Tungsten lamps heat a silicon wafer in a model furnace. A filament sheds its heat by radiation, so a dim, cooler one responds more slowly: for small changes in power, its lag is $\tau_f L^{-3/4}$, where $L$ is the lamp's output as a fraction of full output and $\tau_f$ is the lag at full output. A simpler model gives every lamp the same constant lag. Here the two have been made to agree at one chosen output, and the dotted lines mark where the filament's lag differs from the constant by 20 %.

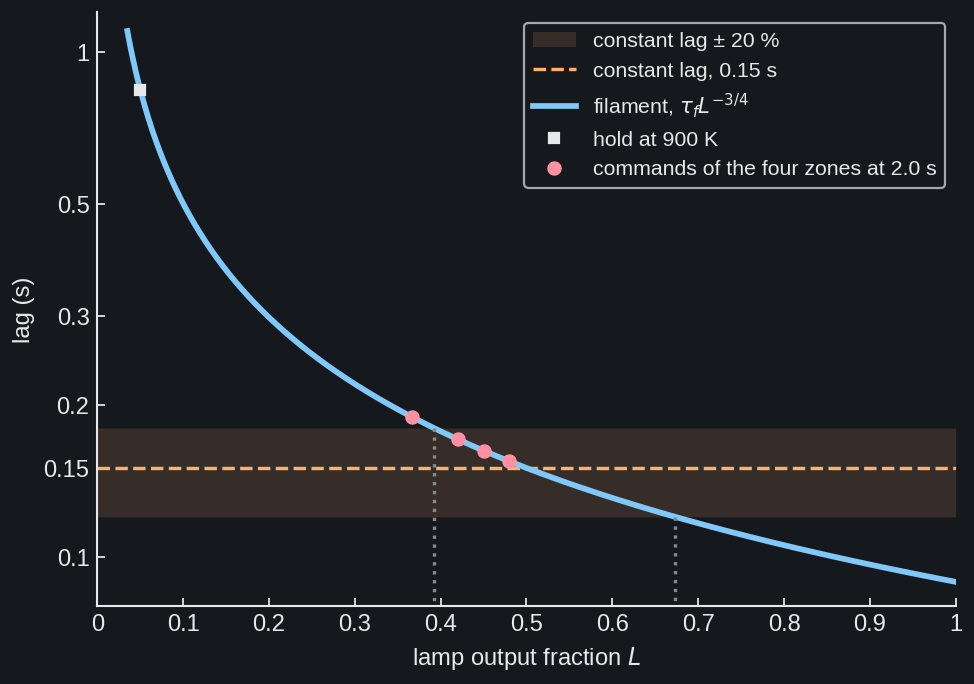

Suppose the lamps must now be modelled near the 900 K hold. You choose a new constant so that the dashed line passes through the white square, and again accept a filament lag within 20 % of the constant. What happens to the width, in $L$, of the range where the constant is good enough?

**A.** It grows by the same factor as the constant lag.

**B.** It stays the same.

**C.** It shrinks by the same factor as the output at which the two models agree.

**D.** It shrinks by the factor by which the constant lag grows.

**Answer: C.**

Read off the output where the dashed line crosses the curve, then the output at the white square. The second is a tenth of the first. Call the output of agreement $L_0$. On a power law, a fixed percentage error in lag corresponds to fixed multiples of $L_0$:

$$1.2^{-4/3}L_0 \le L \le 0.8^{-4/3}L_0,\quad\text{or}\quad 0.78\,L_0 \lesssim L \lesssim 1.35\,L_0 .$$

For the constant drawn, this gives the dotted lines, at about 0.39 and 0.67. For the new one, both limits are ten times smaller, about 0.039 and 0.067. The width falls from 0.28 to 0.028.

**Why the others fail**

- **A:** The tolerance in seconds does grow with the lag, by $10^{3/4}\approx5.6$. But the slope of lag against $L$, in seconds per unit output, is proportional to $\text{lag}/L$ and becomes 56 times steeper. The width therefore changes by $5.6/56=1/10$.
- **B:** The shaded band does keep its height when it slides up the logarithmic axis. The curve, however, is much steeper at the white square, so it passes through the band over a shorter horizontal distance.
- **D:** This would shrink the width only 5.6 times. The limits scale with $L_0$, and the lag changes by a smaller factor than the output because the exponent is $3/4$, not 1.

So one constant serves a lamp that stays between about 0.78 and 1.35 times the output where it was matched. The 0.15 s line suits most of the pink commands, taken during the heating ramp; find the one that falls just outside. No single constant can meet the 20 % limit both there and at the hold.